Tetrahedral XY₄: response of the four fundamentals to masses, force constants and bond length

QUESTION

A model of the process gas silane has a central atom X = ²⁸Si of mass m_X = 27.9769 amu and four ligands Y = ¹H of mass m_Y = 1.00783 amu at the corners of a regular tetrahedron. The assumed bond length is r = 0.150 nm. Find the sign and size of the shift of each fundamental when one change is made and all else is kept.

Change 1. The central atom becomes ³⁰Si, mass 29.9738 amu.
Change 2. All four ligands become deuterium, mass 2.01410 amu.
Change 3. Each bond is stiffened by δk = 15 N/m.
Change 4. The bonds are lengthened to 0.153 nm at fixed force constants.
Change 5. A stretch–bend force constant, of either sign, is switched on.

PREMISES

The molecule is isolated and does not rotate. In the Born–Oppenheimer approximation its potential V is independent of the nuclear masses. V is taken as a positive definite quadratic form in the changes of bond lengths and angles, with tetrahedral symmetry. Angles are in radians.

Wilson's GF method: for internal coordinates S_k = Σ_n s_kn·u_n, linear in the atomic displacements u_n,

V = (1/2) Σ_kl F_kl S_k S_l,   G_kl = Σ_n μ_n s_kn·s_ln,   μ_n = 1/m_n.

The squared angular frequencies λ are the eigenvalues of GF. Fundamentals are quoted as wavenumbers, ν = √λ/(2πc), with c the speed of light. A prime marks a value after a change, and δ means new minus old.

KINETIC MATRIX

The unit vectors from X to the ligands are

e₁ = (1, 1, 1)/√3,   e₂ = (−1, −1, 1)/√3,
e₃ = (1, −1, −1)/√3,   e₄ = (−1, 1, −1)/√3.

They obey Σe_i = 0 and e_i·e_j = −1/3 for i ≠ j, so each angle has sin α_ij = √8/3. Differentiating the bond length and cos α_ij gives

Δr_i = e_i·(u_i − u_X),
Δα_ij = [t_ij·(u_i − u_X) + t_ji·(u_j − u_X)]/r,
t_ij = −(e_i + 3e_j)/√8.

Each t_ij is a unit vector perpendicular to e_i. The three t_ij at one ligand add to zero, and t_ij + t_ji = −√2(e_i + e_j).

The stretches span A₁ + T₂ and the angles A₁ + E + T₂ (T₂ is also written F₂). The A₁ angle combination, the sum of all six Δα_ij, vanishes because the t_ij at each ligand add to zero. Nine vibrations remain: A₁ + E + 2T₂. By symmetry G and F do not connect different species, and degenerate partners repeat the same block. Four coordinates therefore suffice:

A₁:  S₁ = (Δr₁ + Δr₂ + Δr₃ + Δr₄)/2
E:   S₂ = (2Δα₁₂ + 2Δα₃₄ − Δα₁₃ − Δα₁₄ − Δα₂₃ − Δα₂₄)/√12
T₂:  S₃ = (Δr₁ + Δr₂ − Δr₃ − Δr₄)/2
T₂:  S₄ = (Δα₁₂ − Δα₃₄)/√2

Let t stand for t₁₂, t₂₁, t₃₄, t₄₃ on ligands 1, 2, 3, 4. Let ± be plus on ligands 1 and 2 and minus on 3 and 4, and let ẑ be the unit vector along z. The s vectors are:

S₁:  e_i/2 on the ligands, zero on X
S₂:  √3 t/(2r) on the ligands, zero on X
S₃:  ±e_i/2 on the ligands, −2ẑ/√3 on X
S₄:  ±t/(√2 r) on the ligands, 4ẑ/(√3 r) on X

Sum the scalar products with weights μ_n. The ligands drop out of G₃₄ because t is perpendicular to e_i:

G₁₁ = μ_Y,   G₂₂ = 3μ_Y/r²,
G₃₃ = μ_Y + 4μ_X/3,   G₃₄ = −8μ_X/(3r),   G₄₄ = (2μ_Y + 16μ_X/3)/r².

The signs of G₃₄ and F₃₄ refer to the S₃ and S₄ defined above. Reversing one of these coordinates reverses both signs and leaves the roots unchanged.

SECULAR EQUATIONS

The A₁ and E blocks have one element each:

λ₁ = μ_Y F₁₁,   λ₂ = 3μ_Y F₂₂/r².   (1)

Neither contains m_X. A displacement of X transforms as T₂, so X is at rest in these two modes.

For the T₂ block use the coordinates S₃ and rS₄. Then G has diagonal elements a, b, off-diagonal element −g and determinant Γ:

a = μ_Y + 4μ_X/3,   b = 2μ_Y + 16μ_X/3,   g = 8μ_X/3,
Γ = ab − g² = 2μ_Y(μ_Y + 4μ_X).

The force constants become k_s = F₃₃, k_b = F₄₄/r² and k_c = F₃₄/r. The secular equation is P(λ) = λ² − σλ + p = 0, where σ and p are the trace and determinant of GF:

σ = λ₃ + λ₄ = a k_s + b k_b − 2k_c g,   (2)
p = λ₃λ₄ = Γ(k_s k_b − k_c²) = 2μ_Y(μ_Y + 4μ_X)(F₃₃F₄₄ − F₃₄²)/r².   (3)

With λ₃ the larger root,

λ₃ = [σ + √(σ² − 4p)]/2,   λ₄ = [σ − √(σ² − 4p)]/2.   (4)

REFERENCE MODEL

Assume F₁₁ = 280 N/m, F₂₂ = 2.6 eV, F₃₃ = 270 N/m, F₄₄ = 3.1 eV and F₃₄ = 0. Then k_b = 22.1 N/m. All wavenumbers and shifts below are those of this model. From (1) and (4):

ν₁ = 2171.5 cm⁻¹ (A₁ stretch)
ν₂ = 967.1 cm⁻¹ (E bend)
ν₃ = 2183.9 cm⁻¹ (T₂ stretch)
ν₄ = 900.5 cm⁻¹ (T₂ bend)

THREE TOOLS FOR PREDICTION

Sign rule. The roots are the stationary values of the quotient SᵀFS/SᵀG⁻¹S, and G is a sum of positive semidefinite matrices weighted by the inverse masses. By the min–max theorem, raising a mass cannot raise a root. Adding a positive semidefinite matrix to F cannot lower a root.

Product rule. With M = m_X + 4m_Y, Γ = (2/m_Y²)(M/m_X). For a change of masses the force constants cancel from the ratio p′/p:

ν₃′ν₄′/(ν₃ν₄) = (m_Y/m_Y′) √[M′m_X/(M m_X′)].   (5)

Stiff-stretch estimate. For k_c = 0 put A = a k_s and B = b k_b, and take A > B. The secular equation reads (λ − A)(λ − B) = g²k_s k_b. Hence λ₃ > A, and λ₃ − A = g²k_s k_b/(λ₃ − B) is less than g²k_s k_b/(A − B). With λ₄ = p/λ₃,

A < λ₃ < A(1 + ε),   Γk_b/[a(1 + ε)] < λ₄ < Γk_b/a,
ε = g²k_b/[a(A − B)].   (6)

The reference model has ε = 8.29 × 10⁻⁴. Dropping ε gives

λ₃ ≈ a k_s,   λ₄ ≈ Γk_b/a.   (7)

Keeping it to first order multiplies this λ₃ by 1 + ε and divides this λ₄ by 1 + ε.

CHANGE 1: HEAVIER CENTRAL ATOM

Reasoning. By (1), ν₁ and ν₂ stay. By the sign rule, ν₃ and ν₄ cannot rise. Differentiating (7) gives

δν₃/ν₃ ≈ 2δμ_X/(3a),
δν₄/ν₄ ≈ 2δμ_X/(μ_Y + 4μ_X) − 2δμ_X/(3a).

Both are negative, since δμ_X < 0. The second is larger in magnitude when m_X > 4m_Y, which holds here. The bend should therefore lose the larger fraction. Predicted: δν₃ ≈ -3.33 cm⁻¹ and δν₄ ≈ -2.40 cm⁻¹.

Calculation. Equation (4) gives δν₃ = -3.45 cm⁻¹ and δν₄ = -2.37 cm⁻¹. The larger error of the two predictions is 3.3 percent. The stretch loses 0.158 percent and the bend 0.263 percent. The product ν₃ν₄ is multiplied by 0.99580, in agreement with (5).

As m_X → ∞, g vanishes and the roots tend to μ_Y k_s and 2μ_Y k_b. No increase of the central mass can therefore take ν₃ below 2132.4 cm⁻¹ or ν₄ below 862.3 cm⁻¹.

CHANGE 2: HEAVIER LIGANDS

Reasoning. Make the change in two steps. First multiply all five masses by m_Y′/m_Y. This scales G as a whole and multiplies every wavenumber by √(m_Y/m_Y′) = 0.7074. Then return the central mass to its old value. The second step leaves ν₁ and ν₂ alone and, as the reverse of a change of type 1, raises ν₃ and ν₄. So all four should fall, the T₂ pair by smaller fractions than the other two.

From (7), ν₃′/ν₃ ≈ √(a′/a) = 0.7234. Equation (5) fixes the product ratio at 0.5309, which leaves ν₄′/ν₄ ≈ 0.7339. Predicted: δν₃ ≈ -604.1 cm⁻¹ and δν₄ ≈ -239.6 cm⁻¹.

Calculation. Equation (1) gives δν₁ = -635.4 cm⁻¹ and δν₂ = -283.0 cm⁻¹. Equation (4) gives δν₃ = -602.4 cm⁻¹ and δν₄ = -240.3 cm⁻¹. The larger error of the two predictions is 0.30 percent. Because ν₃ keeps a larger fraction than ν₁, the gap ν₃ − ν₁ widens from 12.4 to 45.5 cm⁻¹ with no change of potential.

CHANGE 3: STIFFER BONDS

Reasoning. The change adds (δk/2) ΣΔr_i² to V. The coordinates S₁, S₃ and the two partners of S₃ are an orthogonal transformation of the four Δr_i. So F₁₁ and F₃₃ each gain δk, and no root can fall. By (1), ν₂ stays and ν₁ is multiplied by √(1 + δk/F₁₁). By (7), ν₃ is multiplied by about √(1 + δk/k_s).

The estimate (7) for λ₄ lacks k_s, so the bend responds through ε. A larger A reduces ε, and δν₄/ν₄ ≈ (ε − ε′)/2 is positive. Predicted: δν₃ ≈ +59.84 cm⁻¹ and δν₄ ≈ +0.0234 cm⁻¹.

Calculation. δν₁ = +57.41 cm⁻¹, δν₃ = +59.79 cm⁻¹ and δν₄ = +0.0234 cm⁻¹. The larger error of the two predictions is 0.29 percent. The T₂ stretch moves 2600 times as far as the T₂ bend.

CHANGE 4: LONGER BONDS

Reasoning. F₂₂ and F₄₄ are energies per squared radian and are held fixed. In the coordinates S₃ and rS₄ the matrix G does not contain r, while k_b falls as 1/r². Lengthening thus acts as a softening of the bend, and neither T₂ root can rise. By (1), ν₁ stays and ν₂ varies as 1/r. By (3), the product ν₃ν₄ varies as 1/r, and (7) assigns this factor to ν₄.

The stretch responds through ε, which falls with k_b: δν₃/ν₃ ≈ (ε′ − ε)/2. Predicted: δν₃ ≈ −0.0420 cm⁻¹ and δν₄ ≈ -17.66 cm⁻¹.

Calculation. δν₂ = -18.96 cm⁻¹, δν₃ = −0.0419 cm⁻¹ and δν₄ = -17.64 cm⁻¹. The larger error of the two predictions is 0.29 percent. If F₂₂/r² and F₄₄/r² were held fixed instead, r would drop out of (1)–(4) and nothing would shift.

CHANGE 5: STRETCH–BEND COUPLING

Reasoning. F₃₄ is absent from (1), so ν₁ and ν₂ stay. In the T₂ block the coupling has two effects. By (2), the sum of the roots changes linearly, by −2k_c g. By (3), their product falls quadratically, by Γk_c².

Evaluate the new polynomial at an old root λ_n (n = 3, 4), where the old polynomial vanishes. Its value is

Q_n = k_c(2gλ_n − Γk_c) = Γk_c(K_n − k_c),   K_n = 2gλ_n/Γ.   (8)

The model has K₄ = 4.04 N/m and K₃ = 23.8 N/m. Take k_c² < k_s k_b, so that F stays positive definite. Take also 2|k_c|g < λ₃ − λ₄, so that the vertex of the new parabola lies between the old roots. If Q_n > 0, the old root lies outside the new pair, so that root has moved inward: ν₃ down or ν₄ up. If Q_n < 0, it has moved outward. Hence:

k_c < 0:  ν₃ rises and ν₄ falls.
0 < k_c < K₄:  ν₃ falls and ν₄ rises.
K₄ < k_c < K₃:  both fall.

For the size, take one Newton step with the slope of the old polynomial, which is λ₃ − λ₄ at λ₃ and the opposite at λ₄:

δν₃/ν₃ ≈ −Q₃/[2λ₃(λ₃ − λ₄)],   δν₄/ν₄ ≈ Q₄/[2λ₄(λ₃ − λ₄)].   (9)

Calculation. Take one value of k_c from each range. Shifts are in cm⁻¹, predicted from (9) and calculated from (4).

k_c = −10 N/m
  δν₃: predicted +12.68, calculated +12.57
  δν₄: predicted -12.78, calculated -12.70

k_c = +2 N/m
  δν₃: predicted -1.63, calculated -1.64
  δν₄: predicted +0.37, calculated +0.37

k_c = +10 N/m
  δν₃: predicted -5.17, calculated -5.17
  δν₄: predicted -5.42, calculated -5.47

The signs are as predicted, and the largest error in size is 0.87 percent. Equal and opposite couplings give different shifts because of the term −2k_c g in (2). This term comes from G₃₄, that is, from the motion of the central atom.

The shifts δν₃ and δν₄ are plotted against k_c, with the masses, the bond length and the other force constants of the reference model held fixed; the estimates (9) lie almost on the results of (4). Both shifts change sign at k_c = 0. The bend rises only slightly, and only up to k_c = K₄ = 4.04 N/m, beyond which both fundamentals lie below their uncoupled values over the range shown.

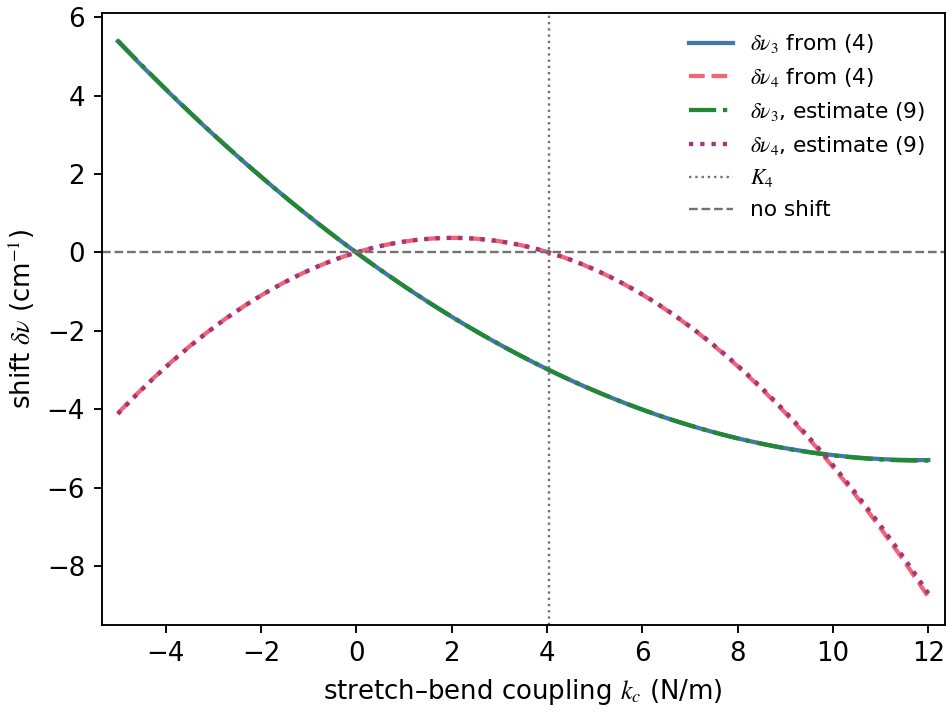

The rise of ν₄ has a ceiling. A trial vector with S₃ = 0 gives the quotient of the sign rule the value Γk_b/a for every k_c, and the lower root cannot exceed it. This value solves the secular equation at k_c = g k_b/a = 2.02 N/m. No coupling can therefore raise ν₄ by more than 0.37 cm⁻¹.

ANSWER

Signs of the shifts, in the order ν₁, ν₂, ν₃, ν₄:

Heavier central atom:  0, 0, −, −
Heavier ligands:  −, −, −, −
Stiffer bonds:  +, 0, +, +
Longer bonds:  0, −, −, −
Coupling k_c < 0:  0, 0, +, −
Coupling 0 < k_c < K₄:  0, 0, −, +
Coupling K₄ < k_c < K₃:  0, 0, −, −

The response of ν₁ and ν₂ separates changes 2, 3 and 4 from one another and from changes 1 and 5. A heavier central atom and a coupling between K₄ and K₃ share one pattern of signs. The first multiplies ν₃ν₄ by √[M′m_X/(M m_X′)], which is free of force constants. The second multiplies it by √[1 − k_c²/(k_s k_b)], which is free of masses.